Kohn anomaly of a weakly scattering metal in three and two dimensions

PROBLEM

A model wiring metal has one atom per cell and one free electron per atom. All its parameters are assumed: atomic mass M = 60 amu, screened form factor U = 0.1 eV at wavevector 2kF, and phonon energy E₀ = 20 meV where |q+G| = 2kF. A flat monolayer is assigned the same values.

Let K = q+G and x = |K|/2kF. The polarisation e is fixed along K by symmetry, and no other q+G has length 2kF near this point. Find the shift of the phonon energy due to the leading singular term at x = 0.99 and x = 1.01, for bulk and monolayer.

Premises: zero temperature, parabolic band of mass m (the free-electron mass), static linear response with random-phase screening, and a weak local ion potential with a smooth transform w(K).

SOLUTION

1. Electronic part of ω²

Let Π(K) > 0 be the response of independent electrons, both spins included, and v(K) the Coulomb interaction. Then ε = 1 + vΠ, and N ions at positions rⱼ change the electron energy by

E₂ = −(1/2NΩ) Σ_K P(K) |Σⱼ exp(−iK·rⱼ)|², with P = |w|²Π/ε.

Ω is the volume per atom (area in the monolayer). Expanding to second order in the displacements gives

ω²(electronic) = −(1/MΩ) Σ_G {[e·(q+G)]² P(q+G) − (e·G)² P(G)}.

Since d(Π/ε)/dΠ = 1/ε², a small singular change δΠ gives

δ(ω²) = −(1/MΩ) (e·K)² |w|² δΠ/ε².

2. Response function

With z = k·K/(|K|kF), the energy difference between k+K and k is (ħ²kF²/2m)·4x(x+z). Summing over the Fermi sphere or disc gives Π = N₀F(x), where ∫ is a principal value from −1 to 1:

3D: N₀ = mkF/(π²ħ²), F = (1/4x) ∫(1−z²)/(x+z) dz = 1/2 + [(1−x²)/4x] ln|(1+x)/(1−x)|

2D: N₀ = m/(πħ²), F = (1/πx) ∫√(1−z²)/(x+z) dz = 1 − θ(x−1)√(1−1/x²)

Near x = 1 the leading singular terms are

3D: δF = ½(x−1) ln|x−1|

2D: δF = −θ(x−1)√(2(x−1))

3. Energy scale

Define U = |w|/(εΩ) at 2kF. The electron density 1/Ω is kF³/3π² in 3D and kF²/2π in 2D. Inserting it with (e·K)² = 4kF² cancels kF:

δ(ħω)² = −A δF, with A = 12(m/M)U² in 3D and A = 8(m/M)U² in 2D.

Hence A = 1.10 meV² (3D) and 0.731 meV² (2D).

4. Shifts

The shift is ΔE = √(E₀² − A δF) − E₀.

Bulk, x = 0.99: δF = 0.0230, ΔE = −6.32 × 10⁻⁴ meV
Bulk, x = 1.01: δF = −0.0230, ΔE = 6.32 × 10⁻⁴ meV
Monolayer, x = 0.99: δF = 0, ΔE = 0
Monolayer, x = 1.01: δF = −0.141, ΔE = 0.00259 meV

RESULT

In bulk, the slope of ω² against x diverges logarithmically to +∞ from both sides of x = 1. In the monolayer, the singular term vanishes below x = 1 and rises as a square root above it. At x = 1.01 the monolayer shift is the larger one. Both anomalies scale as U² in (ħω)²: a form factor three times smaller makes them nine times weaker.

Above x = 1 the monolayer shift exceeds the bulk shift over the whole plotted range, and the ratio between them grows as x approaches 1. The curves show ΔE from the leading singular terms against x − 1, both axes logarithmic, with M = 60 amu, U = 0.1 eV and E₀ = 20 meV held fixed. The monolayer curve follows the square root √(x−1), while the bulk curve falls off more steeply towards x = 1, as (x−1) ln|x−1| requires.

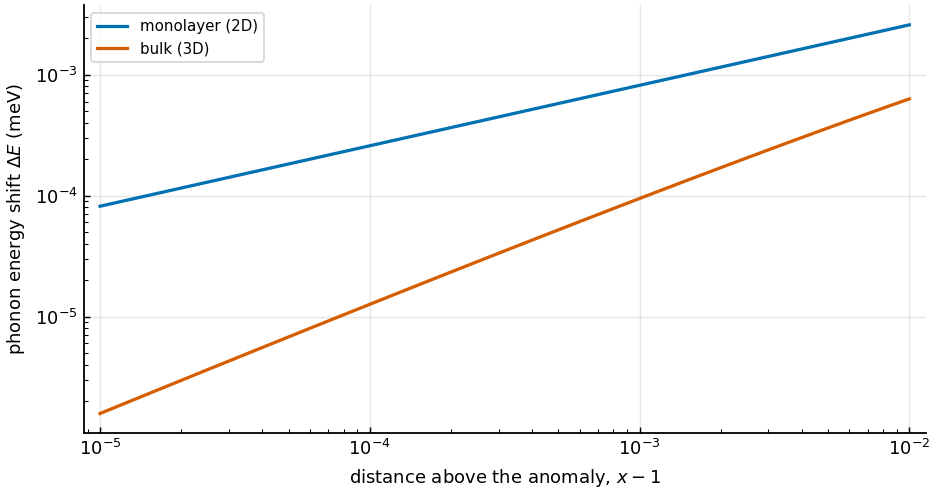

